Dear colleague,

Three zones, each with the simplest charge that serves, show why the depletion width of your p⁺ contact on n-type detector silicon stops growing with N_A.

Premises: an abrupt junction in equilibrium, full ionisation, Boltzmann statistics. Here q is the elementary charge, e the base of natural logarithms, ε the permittivity and L_D = √(ε kT/(q² N_D)). Let v be the electron-energy band bending in units of kT, zero in the neutral n bulk and rising towards the p⁺ side. Lengths y and w are in units of L_D, with y = 0 at the junction, and primes mean d/dy. With v₁ = ln(N_D²/n_i²), the hole density is p = N_D exp(v − v₁).

1. Donors alone (p < N_D). Near the bulk, donors and electrons give v′²/2 = v − 1 + exp(−v). Dropping the last term puts the zero of the field at v = 1, which I take as the edge y = w. Hence v = 1 + (w − y)²/2.

2. Spilled holes alone (p > N_D). Now v″ = exp(v − v₁), so v′²/2 = p/N_D + A. Continuity at p = N_D, where v = v₁, gives A = v₁ − 2; take v₁ > 2. The solution is
p = N_D A / sinh²[√(A/2) (y + y₀)].

3. Acceptors and holes (y < 0). With p = N_A exp(−ψ), v′²/2 = (N_A/N_D)(ψ − 1 + exp(−ψ)). Equating this to zone 2 at the junction gives
ψ₀ = 1 + A N_D/N_A.

The peak field and width follow, with p₀ = N_A exp(−ψ₀):
E₀ = √[(2kT/ε)(p₀ + A N_D)]
w = √(2(v₁ − 1)) + √(2/A) [asinh √A − asinh √(A N_D/p₀)].

As N_A/N_D → ∞, E₀ approaches √[2kT N_A/(eε)], and the last term of w vanishes: the width saturates.

Now the general statement. With donors and holes together, v′²/2 = v − 1 + exp(v − v₁). At the junction v − 1 < U = qV_bi/kT replaces A, so N_A/N_D ≫ eU gives the same peak field. For v₁ ≫ 1, set v − 1 ≈ v₁ inside the hole layer. Integration then makes the layer equivalent to a constant-field stretch ending at v = v₁ + ln(4v₁). Continuing the depletion parabola to that potential gives
W = L_D √(2[v₁ + ln(4v₁) − 1]).
Expanded for large v₁, both widths begin √(2v₁) + [ln(4v₁) − 1]/√(2v₁), in units of L_D.

Numbers: T = 300 K, N_D = 10¹² cm⁻³, relative permittivity 11.7 (compiled value, Ioffe Institute), and an assumed n_i = 10¹⁰ cm⁻³. Then v₁ = 9.21 and L_D = 4.09 µm.

N_A = 10¹⁶ cm⁻³: E₀ = 5430 V/cm, width 20.16 µm.
N_A = 10¹⁸ cm⁻³: E₀ = 5.42 × 10⁴ V/cm, width 20.25 µm.

For N_A → ∞ the zone model gives 20.26 µm and the general formula 19.88 µm. Integrating Poisson's equation without zones, with fixed charge density q(N_D − n_i²/N_D) for a neutral bulk at n = N_D, gives 19.98 µm. There the edge is where the tangent to the field at n = p reaches zero. The zone model is 1.4 % above this width, the general formula 0.51 % below it.

The zone-model width levels off at its limit for N_A → ∞, while the parabola of donors alone, carried to the full built-in potential as L_D √(2(U − 1)), keeps growing. Both are plotted against N_A for T = 300 K and N_D = 10¹² cm⁻³, with n_i and the permittivity as above. At N_A = 10¹⁸ cm⁻³ the parabola without holes would give 27.1 µm.

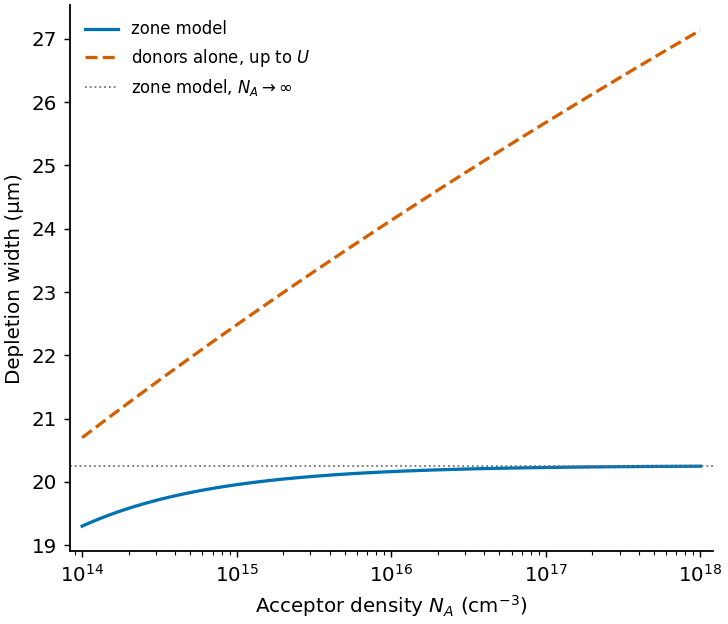

